\section*{How many Sb trajectories do I need for a 2\,\% error in one depth cell?}

\subsection*{Question}

I simulate Sb ions that cross a thin SiO$_2$ layer and enter Si. Each ion is started independently, under the same conditions and with the same statistical weight. I divide the depth into cells and obtain the Sb concentration from the number of ions that stop in each cell.

For one cell in the Si, I assume that a fraction $q=0.002$ of all started ions stops there. A pilot run with $M_0=20000$ trajectories then has a relative standard error of $15.8\,\%$ in that cell. I want $2\,\%$. Does the error halve each time I double the number of trajectories, and how many trajectories do I need in total?

\subsection*{Answer}

No. Doubling the number of trajectories divides the error by $\sqrt2$, and halving the error takes four times as many trajectories. Your target needs $1.25 \times 10^{6}$ trajectories in total.

\paragraph{Conventions.} Let $M$ be the number of started ions, $N$ the number that stop in the cell, $\Phi$ the implanted dose per area and $\Delta z$ the cell width. The estimated concentration is
\begin{equation}
\hat C=\frac{\Phi}{\Delta z}\,\frac{N}{M}.
\label{eq:estimate}
\end{equation}
The relative standard error $e(M)$ is the standard deviation of $\hat C$ divided by its mean. It measures the statistical scatter about the mean of the chosen ion-transport model. Ions that stop in the oxide or leave through the surface are included in $M$, but they add nothing to $N$ for this cell.

\paragraph{Wrong attempt: the rule and the trajectory count in this paragraph are false.} The estimate is an average over $M$ ions, so each ion carries a share $1/M$ of it. The spread of the average is therefore the spread for one ion divided by $M$:
\begin{equation}
e(M)=\frac{e(1)}{M}\qquad\text{(wrong)}.
\label{eq:wrong}
\end{equation}
Doubling $M$ would then halve the error. With the pilot error $e_0=e(M_0)$ and the target $e$, the number of trajectories would be
\begin{equation}
M_{\mathrm w}=M_0\,\frac{e_0}{e}=157956\qquad\text{(wrong)},
\label{eq:wrongcount}
\end{equation}
rounded to a whole ion.

\paragraph{The symptom.} Apply the false rule to a single ion. Since $e_0=e(1)/M_0$ under that rule, it predicts
\begin{equation}
e(1)=M_0e_0=3159\qquad\text{(wrong)}.
\end{equation}
But a single ion leaves two possibilities. If it misses the cell, $\hat C=0$ and the relative deviation from the mean is $-1$. If it stops there, $\hat C=\Phi/\Delta z$, while the mean is $q\Phi/\Delta z$, so the relative deviation is
\begin{equation}
\frac{1-q}{q}=499.
\end{equation}
This is the largest possible magnitude. A standard deviation is a root-mean-square deviation and cannot exceed the largest deviation, yet the predicted value does. The rule contradicts the model it is meant to describe.

\paragraph{The faulty line.} The error enters at equation~(\ref{eq:wrong}). One ion does contribute with a factor $1/M$, but $M$ ions fluctuate, not one. For independent ions the variances add, so the standard deviation of the sum grows as $\sqrt M$. Division by $M$ then leaves a factor $1/\sqrt M$ in the average.

\paragraph{The mended derivation.} Set $X_i=1$ if ion $i$ stops in the cell and $X_i=0$ otherwise. Then $N=\sum_{i=1}^{M}X_i$. The mean of $X_i$ is $q$. Because $X_i^2=X_i$, the mean of $X_i^2$ is also $q$, and hence
\begin{equation}
\operatorname{Var}(X_i)=q-q^2=q(1-q).
\end{equation}
Independence removes the covariances between different ions. The count therefore has
\begin{equation}
\langle N\rangle=Mq,\qquad
\operatorname{Var}(N)=Mq(1-q).
\label{eq:variance}
\end{equation}
The factor $\Phi/(M\Delta z)$ in equation~(\ref{eq:estimate}) multiplies the mean and the standard deviation alike, so it cancels from their ratio:
\begin{equation}
e(M)=\frac{\sqrt{Mq(1-q)}}{Mq}
=\sqrt{\frac{1-q}{Mq}}.
\label{eq:error}
\end{equation}
In particular, $e(2M)=e(M)/\sqrt2$. Doubling your pilot run lowers its error from $15.8\,\%$ to $11.2\,\%$, whereas the false rule promises $7.90\,\%$.

Solving equation~(\ref{eq:error}) for $M$ gives
\begin{equation}
M=\frac{1-q}{q\,e^2},
\label{eq:required}
\end{equation}
rounded up if it is not a whole number. For a small cell, $q\ll1$, this becomes
\begin{equation}
M\simeq\frac{1}{q\,e^2}.
\end{equation}
The short form exceeds equation~(\ref{eq:required}) by $1/e^2$, which is a fraction $q/(1-q)$ of the required number. In your cell that fraction is $0.200\,\%$.

\paragraph{The size of the error in your simulation.} For $q=0.002$ and a target of $2\,\%$, equation~(\ref{eq:required}) gives
\begin{equation}
M=1.25 \times 10^{6}.
\end{equation}
The same number follows from the pilot run through the correct scaling,
\begin{equation}
M=M_0\left(\frac{e_0}{e}\right)^2.
\end{equation}
Comparison with equation~(\ref{eq:wrongcount}) shows how far the wrong count falls short:
\begin{equation}
\frac{M}{M_{\mathrm w}}=\frac{e_0}{e}=7.90.
\end{equation}
If you stopped at $M_{\mathrm w}$, the error would be
\begin{equation}
e(M_{\mathrm w})=e_0\sqrt{\frac{M_0}{M_{\mathrm w}}}
=\sqrt{e_0e},
\end{equation}
or $5.62\,\%$ instead of the intended $2\,\%$. That is larger than the target by a factor of $2.81$.

The counts show the same thing. The short run places on average $316$ ions in the cell, with a standard deviation of $17.8$ ions. The full run places $2495$ ions there on average, with a standard deviation of $49.9$ ions. Dividing each standard deviation by its mean reproduces the two relative errors.

$M$ is varied upwards from the pilot run's $20000$ trajectories at fixed $q=0.002$, and the relative standard error in the cell is plotted from equation~(\ref{eq:error}) and from the false rule, both starting at the pilot error. The false rule meets the target of $2\,\%$ at $M_{\mathrm w}$, where the correct curve is still at $5.62\,\%$. The correct curve falls more slowly and reaches the target only at $1.25 \times 10^{6}$ trajectories.

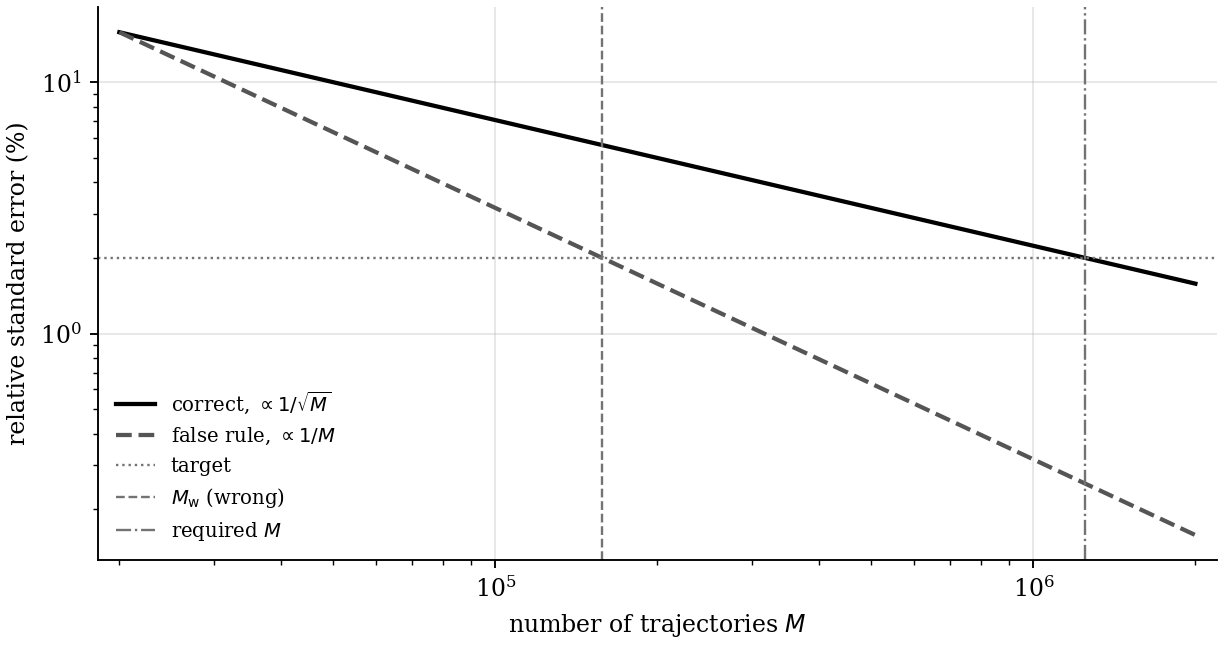

\paragraph{If the target applies to several cells.} Write the requirement as
\begin{equation}
M=\frac{1}{e^2}\left(\frac1q-1\right).
\end{equation}
It decreases as $q$ increases, so the cell with the smallest $q$ sets the number of trajectories for the whole set. Suppose a second cell receives an assumed fraction $q_2=0.05$. On its own it needs $47500$ trajectories for the same relative error. To bring both cells to the target, you still need the $1.25 \times 10^{6}$ trajectories set by the first cell; the second then has a relative standard error of $0.390\,\%$.